## Shielding between two redundant vias on one plate

**Premises.** A circular plate of radius $R$ and thickness $h$ holds two voids, one at each via. Each void is a cylinder of radius $a$ through the full thickness. The centres lie at $x=\pm b$ on a diameter, with $s=2b$, $2a<s$ and $a+b<R$. The stress $\sigma$ is positive in tension. Atoms move in the plane with flux $\mathbf J=M\nabla\sigma$ and uniform $M>0$, and the vias pass no atoms. In the steady state $\nabla^2\sigma=0$, with $\sigma=\sigma_0>0$ at the edge and $\sigma=0$ on the void rims.

If the integral of $\partial\sigma/\partial r$ around a rim is $2\pi q$, the void volume grows at the rate $2\pi\Omega hMq$, where $\Omega$ is the volume per atom. A lone void at the centre has $\sigma=\sigma_0\ln(r/a)/\ln(R/a)$, so $q_0=\sigma_0/\ln(R/a)$.

**Two basis functions.** With $z=x+iy$, take

$$\sigma=\sigma_0+q_1G_1+q_2G_2,\qquad G_{1,2}=\ln\frac{R\,|z\mp b|}{|R^2\mp bz|}.$$

Both functions are harmonic outside the voids and vanish at $|z|=R$. The two-function model requires the mean stress on each rim to be zero. By the mean-value theorem, the rim mean of a logarithm whose singularity lies outside the rim is its value at the centre. Hence

$$\begin{pmatrix}A&B\\B&A\end{pmatrix}\begin{pmatrix}q_1\\q_2\end{pmatrix}=\sigma_0\begin{pmatrix}1\\1\end{pmatrix},\qquad A=\ln\frac{R^2-b^2}{aR},\quad B=\ln\frac{R^2+b^2}{sR}.$$

The eigenvalues are $A\pm B$. The load is the symmetric eigenvector, so $q_1=q_2=q=\sigma_0/(A+B)$. Since $R^2+b^2>2bR=sR$, $B$ is positive: each void lowers the other's growth. Relative to the lone void,

$$f=\frac{q}{q_0}=\frac{\ln(R/a)}{\ln\dfrac{R^2}{as}+\ln\!\left(1-\dfrac{s^4}{16R^4}\right)}.$$

**Comparison with the general statement.** For $a\ll s\ll R$ the general statement is

$$f_\infty=\frac{\ln(R/a)}{\ln\left[R^2/(as)\right]}.$$

The model differs from it by the second logarithm, which vanishes as $s/R\to0$.

The stress on a model rim still varies about zero. Since $|\ln|1+\zeta||\le-\ln(1-|\zeta|)$ for $|\zeta|<1$, its magnitude is at most $\epsilon\sigma_0$, where

$$\epsilon=-\frac{1}{A+B}\ln\left[\left(1-\frac as\right)\left(1-\frac{ab}{R^2-b^2}\right)\left(1-\frac{ab}{R^2+b^2}\right)\right].$$

Let $\sigma_*$ be the solution with zero stress at every rim point, and $q_*$ its strength per void. The maximum principle gives $|\sigma-\sigma_*|\le\epsilon(\sigma_0-\sigma_*)$. Both sides vanish at the edge, so comparing their normal derivatives there and integrating gives $|q-q_*|\le\epsilon q_*$. For $\epsilon<1$,

$$\frac{f}{1+\epsilon}\le\frac{q_*}{q_0}\le\frac{f}{1-\epsilon}.$$

As $a/s\to0$ and $s/R\to0$, $\epsilon\to0$ and the general statement follows.

**Numbers.** Take a model copper plate of diameter 10 µm, with $a=$ 50 nm and $s=$ 300 nm. The mobility and $\sigma_0$ cancel from the ratio.

| Quantity | Value |
|---|---|
| $A$ | 4.60 |
| $B$ | 2.81 |
| $f$, two-function model | 0.621 |
| $f_\infty$, general statement | 0.621 |
| $f/f_\infty-1$ | 1.1 × 10⁻⁷ |
| Lower bound on $q_*/q_0$ | 0.606 |
| Upper bound on $q_*/q_0$ | 0.636 |

In the model each void grows at 62.1 % of the lone-void rate, while the total void volume grows at 1.24 times that rate.

The plot below shows the growth rate per void against the via spacing $s$, with the plate diameter fixed at 10 µm and $a=$ 50 nm. At small spacing the model and the general statement coincide, and each void grows well below the lone-void rate. At wide spacing the voids approach the plate edge, the model rises above the lone-void rate, and the general statement falls below the lower bound.

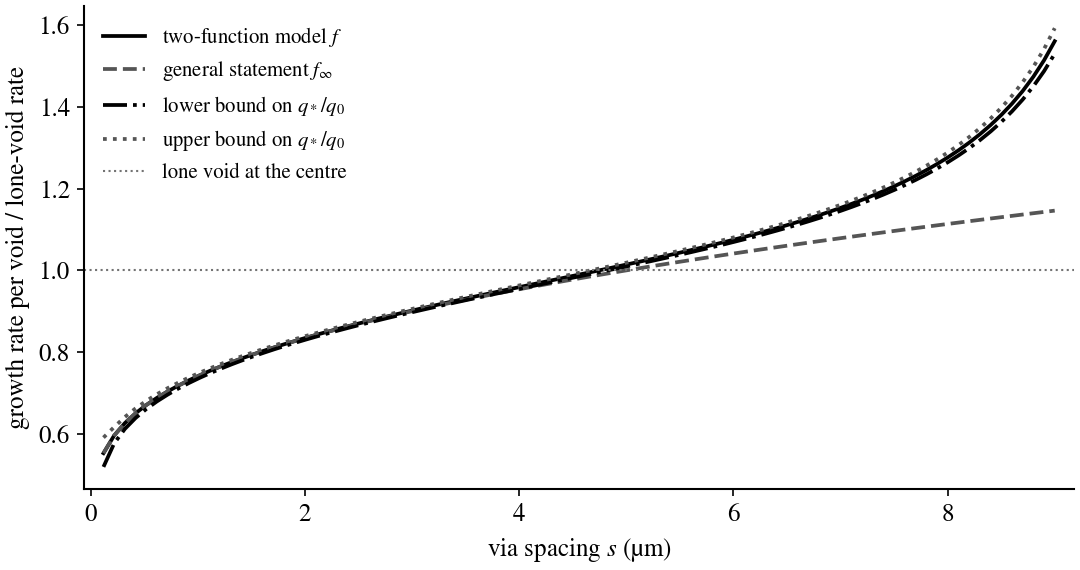

